# Which half-loop is which?

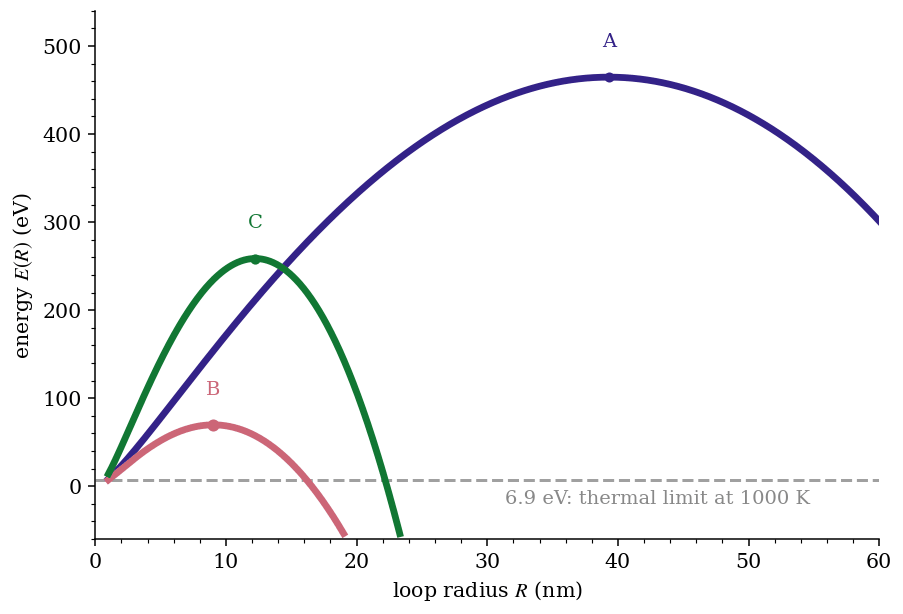

Each curve is the energy of a semicircular slip loop entering a silicon-like film from its free surface, at 1 percent biaxial strain. The calculation uses isotropic continuum elasticity. In no particular order, the loops are:

- a full 60° dislocation, with Burgers length $b=0.38$ nm
- a 90° Shockley partial, leading in a tensile film
- a 30° Shockley partial, leading in a compressive film

Both partials have Burgers length $b/\sqrt3$ and trail a stacking fault of 0.06 J/m². Assign A, B and C.

## The tempting answer

Line energy scales as the Burgers length squared, so the highest barrier seems to belong to the full dislocation. That would make it A. But peak height mixes line energy with driving force, and the two must be separated first.

## Eliminating the driving force

All three curves have the form

$$E(R)=\Lambda R\left[\ln\frac{8R}{r_0}-2-c\right]-\frac{\pi}{2}R^2F ,$$

where $\Lambda$ is the line-energy prefactor, $r_0$ the core radius (set equal to each loop's own Burgers length), $c$ a small surface correction common to all three, and $F$ the net work gained per slipped area. At the maximum, $F$ can be eliminated:

$$\frac{E^*}{R^*}=\frac{\Lambda}{2}\left[\ln\frac{8R^*}{r_0}-3-c\right].$$

This ratio is the slope of a straight line from the origin to the marked peak. For two loops with the same Burgers length, $r_0$ and $c$ cancel in the difference:

$$\Lambda=\frac{2\,\Delta(E^*/R^*)}{\Delta\ln R^*}.$$

Now test the pairs, reading the peaks by eye.

- **A and C:** from C to A the radius grows, but the slope falls from about 22 to 12 eV/nm. $\Lambda$ would be negative, which is impossible.
- **B and C:** the slope nearly triples while the radius grows by only a third. $\Lambda$ would be close to 100 eV/nm, several times the 16.7 eV/nm that elasticity gives even for the full dislocation.
- **A and B:** the slopes are 11.9 and 7.8 eV/nm, at radii of 39 and 9 nm. Then $\Lambda\approx2(4.1)/1.47\approx5.6$ eV/nm, and elasticity gives 5.57 eV/nm for a partial.

A and B are therefore the partials, and **C is the full dislocation**, although its peak is the middle one.

## Separating the partials

With equal line energies, the later peak has the weaker drive. The 30° partial feels half the resolved stress of the 90° partial, so **A is the 30° partial and B the 90° partial**.

Half the stress alone would move the peak out by a factor of little more than two, yet the figure shows more than four. The fault supplies most of the difference. Stress does work of 0.210 J/m² on the 90° partial and 0.105 J/m² on the 30° partial; subtracting the same 0.06 J/m² leaves 0.150 and 0.045 J/m². A factor of two in stress has become 3.3 in net drive, and the growing logarithm does the rest.

## What the assignment does not settle

A and B belong to films of opposite strain, so they do not compete. The choice in a tensile film is B against C; in a compressive one, A against C. The partial has the lower barrier only in tension.

The heights are less secure than the names. The curves use the surface correction for an upright loop; the inclined geometry lowers C's barrier to about 190 eV and B's to about 50 eV. A smaller core radius raises the barriers. Curve A also assumes strained material down to the full depth of the loop, about 32 nm at its peak on an inclined {111} plane. Even the reduced barrier for B remains about seven times the dashed thermal limit, which allows one event on a whole wafer in $10^4$ s.